# Constant charge or constant voltage for a gap-closing harvester with a 40 V limit?

> My energy harvester is a gap-closing comb, and the process allows at most 40 V between the fingers. Vibration moves the capacitance between $C_\min$ and $C_\max$. Opening the gaps on an isolated charge raises the voltage, so I expected the constant-charge cycle to deliver more energy than the constant-voltage cycle. My calculation says the opposite. What is the ideal net energy per cycle in each case, and where does the ratio come from?

## Answer

Your calculation has the right order. With the voltage ceiling $V_m$ and $C_\max>C_\min$,

$$
E_V=\tfrac12V_m^2\,(C_\max-C_\min),\qquad
E_Q=\tfrac12V_m^2\,C_\min\left(1-\frac{C_\min}{C_\max}\right),\qquad
\frac{E_V}{E_Q}=\frac{C_\max}{C_\min}.
$$

Here $E_V$ belongs to the constant-voltage cycle and $E_Q$ to the constant-charge cycle. I derive both twice: first from the energy crossing the electrical terminals, then from the mechanical work done against the field.

**The cycles.** Both start with an uncharged capacitor at $C_\max$.

1. Charge it while the fingers stand still.
2. Let the capacitance fall to $C_\min$, holding either the voltage or the charge.
3. Discharge it completely while the fingers stand still, and recover the energy.
4. Return to $C_\max$ uncharged.

"Ideal" means that no energy is lost in the transfers, and "net" means energy recovered minus energy invested.

## Derivation 1: energy at the terminals

Let $Q$ be the charge on the positive plate and $V=Q/C$ the voltage. When $dQ$ flows in, the circuit supplies $V\,dQ$. The net energy the circuit receives over a cycle is therefore

$$E=-\oint V\,dQ .$$

**Constant voltage.** The capacitor is charged to $V_m$ at $C_\max$. As the capacitance falls at fixed $V_m$, the charge drops from $C_\max V_m$ to $C_\min V_m$, and the difference flows back into the circuit.

| Step | Energy supplied by the circuit |
|---|---|
| Charge at $C_\max$ | $\int_0^{C_\max V_m}\frac{Q}{C_\max}\,dQ=\frac12C_\max V_m^2$ |
| Capacitance falls at $V_m$ | $-V_m^2(C_\max-C_\min)$ |
| Discharge at $C_\min$ | $-\frac12C_\min V_m^2$ |
| Return uncharged | $0$ |

The sum is $-\frac12V_m^2(C_\max-C_\min)$. Reversing its sign gives $E_V$.

**Constant charge.** With $Q$ fixed, $V=Q/C$ is highest at $C_\min$. The ceiling therefore requires $Q\le C_\min V_m$. No current flows while the capacitance falls, so the charging and discharging steps give the whole energy:

$$
E=\frac{Q^2}{2C_\min}-\frac{Q^2}{2C_\max}.
$$

This grows with $Q$, so the best choice is $Q=C_\min V_m$. Inserting it gives

$$
E_Q=\tfrac12C_\min^2V_m^2\left(\frac1{C_\min}-\frac1{C_\max}\right)
=\tfrac12V_m^2C_\min\left(1-\frac{C_\min}{C_\max}\right).
$$

Since $E_Q=\frac12V_m^2(C_\max-C_\min)\,C_\min/C_\max$, division gives $E_V/E_Q=C_\max/C_\min$.

## Derivation 2: work against the field

Now take the comb itself. Each moving finger sits between two fixed fingers, and all fixed fingers share one potential. At displacement $x$ from the centre the two gaps are $g-x$ and $g+x$, with $0\le x\le x_m<g$. Let $A$ be the total facing area on one side, summed over all moving fingers. With uniform fields in vacuum gaps,

$$
C(x)=\varepsilon_0A\left(\frac1{g-x}+\frac1{g+x}\right)=\frac{2\varepsilon_0Ag}{g^2-x^2}.
$$

Thus $C_\min=C(0)$ and $C_\max=C(x_m)$.

A field $\mathcal E$ at a conductor surface pulls on it with the pressure $\varepsilon_0\mathcal E^2/2$. The fields in the two gaps have the magnitudes $V/(g-x)$ and $V/(g+x)$, so the net force towards the nearer fixed fingers is

$$
F=\frac{\varepsilon_0AV^2}{2}\left[\frac1{(g-x)^2}-\frac1{(g+x)^2}\right]
=\frac{2\varepsilon_0AV^2\,g\,x}{(g^2-x^2)^2}.
$$

Moving the comb from $x_m$ to the centre requires the work $W=\int_0^{x_m}F\,dx$ against this force. The return stroke is uncharged and needs no such work, and the charging steps involve no motion. The field energy is zero at the start and end of the cycle, so with no losses energy conservation makes $W$ equal to the net electrical output.

**Constant voltage.** With $V=V_m$,

$$
W_V=\frac{\varepsilon_0AV_m^2}{2}\left[\frac1{g-x}+\frac1{g+x}\right]_0^{x_m}
=\tfrac12V_m^2(C_\max-C_\min).
$$

**Constant charge.** Now $V=Q/C(x)=Q(g^2-x^2)/(2\varepsilon_0Ag)$. The factors $(g^2-x^2)^2$ cancel, leaving a force proportional to displacement:

$$
F=\frac{Q^2x}{2\varepsilon_0Ag},\qquad
W_Q=\frac{Q^2x_m^2}{4\varepsilon_0Ag}.
$$

The ceiling is reached at the centre, so $Q=C_\min V_m=2\varepsilon_0AV_m/g$ and

$$
W_Q=\frac{\varepsilon_0AV_m^2}{g}\,\frac{x_m^2}{g^2}.
$$

From the capacitance formula, $C_\min/C_\max=1-x_m^2/g^2$. Also $\varepsilon_0A/g=C_\min/2$. Hence

$$
W_Q=\tfrac12V_m^2C_\min\left(1-\frac{C_\min}{C_\max}\right),
$$

which is the terminal result again.

This route also shows where the ratio comes from. At the same displacement, the force in the constant-charge cycle is the constant-voltage force times $(C_\min/C(x))^2$, because its voltage reaches $V_m$ at the end of the stroke. The same stroke therefore takes in less mechanical work.

The work integral $W=\int_0^{x_m}F\,dx$ is the area under each force curve, plotted here in scaled form for the same ceiling $V_m$ and an assumed stroke of $x_m/g=0.8$. Near the centre the two forces almost coincide. Towards $x_m$ the constant-voltage force climbs steeply while the constant-charge force stays on a straight line, so most of the extra work is done where the gap is narrow.

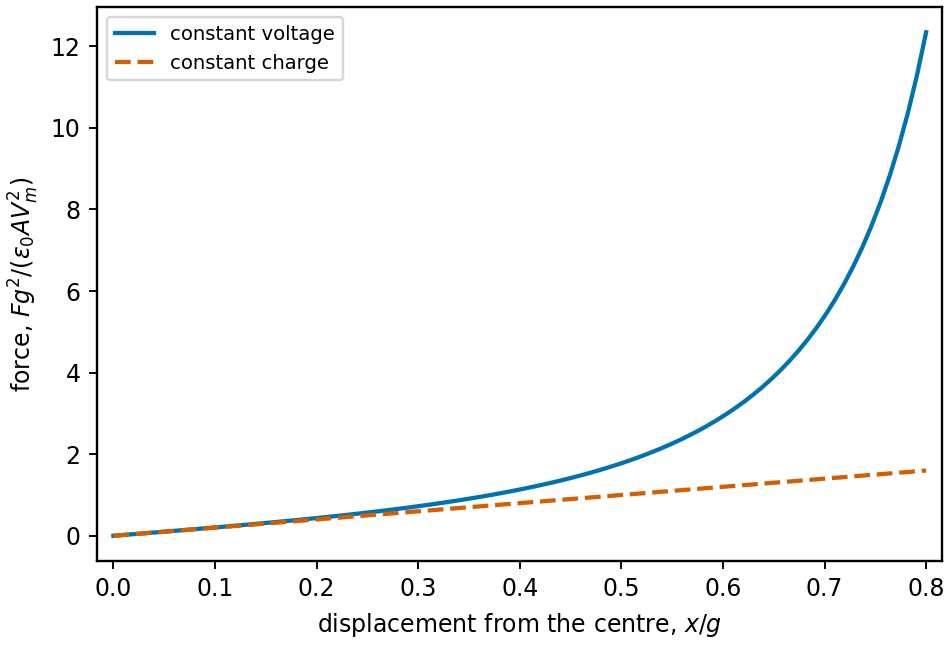

## Numbers for a model comb

Take an assumed comb with 100 moving fingers, an overlap length of 400 µm, a finger height of 50 µm and a rest gap of 10 µm. Assume that the displacement reaches 8 µm. The formulas give:

| Quantity | Value |
|---|---|
| $C_\min$ | 3.54 pF |
| $C_\max$ | 9.84 pF |
| $C_\max/C_\min$ | 2.78 |
| $E_V$ | 5.04 nJ |
| $E_Q$ | 1.81 nJ |
| Initial voltage at constant charge | 14.4 V |

These are energies per electrical cycle. If the comb swings symmetrically between $-x_m$ and $x_m$, it moves from $C_\max$ to $C_\min$ twice per mechanical period and can run two such cycles.

## Why your expectation pointed the other way

It fits a different comparison: equal *initial* voltage $V_i$. Then the isolated charge is $Q=C_\max V_i$, and

$$
E_Q'=\tfrac12V_i^2\,C_\max\left(\frac{C_\max}{C_\min}-1\right),\qquad
E_V'=\tfrac12V_i^2(C_\max-C_\min).
$$

Now constant charge wins by the factor $C_\max/C_\min$. But its voltage rises to $V_iC_\max/C_\min$. Starting the model comb at 40 V would take it to 111 V, beyond your process limit. Imposing the ceiling $V_m=V_i$ multiplies the permitted charge by $C_\min/C_\max$ and the energy by the square of that factor, which reverses the ranking.

## What each route assumes

**Both routes** assume prescribed endpoints $C_\min$ and $C_\max$, no motion during charging and discharging, no leakage, and lossless energy transfer. The last premise matters. Suppose the capacitor is instead charged at $C_\max$ from a fixed source $V_m$ through a resistor. The resistor dissipates $\frac12C_\max V_m^2$, and the constant-voltage cycle then nets

$$
E_V-\tfrac12C_\max V_m^2=-\tfrac12C_\min V_m^2,
$$

a loss even if every other step is ideal.

**Derivation 1** assumes $Q=CV$, with a capacitance set by position and independent of voltage. It needs no finger geometry and no force law. A fixed, lossless parallel capacitance $C_p$ can be included by adding it to both endpoints. This leaves $E_V$ unchanged and changes the ratio to

$$
\frac{E_V}{E_Q}=\frac{C_\max+C_p}{C_\min+C_p}.
$$

**Derivation 2** assumes parallel finger faces, uniform fields, vacuum gaps and no fringing or parallel capacitance. It also uses energy conservation to turn mechanical work into electrical output. In return, it gives the force at every point of the stroke.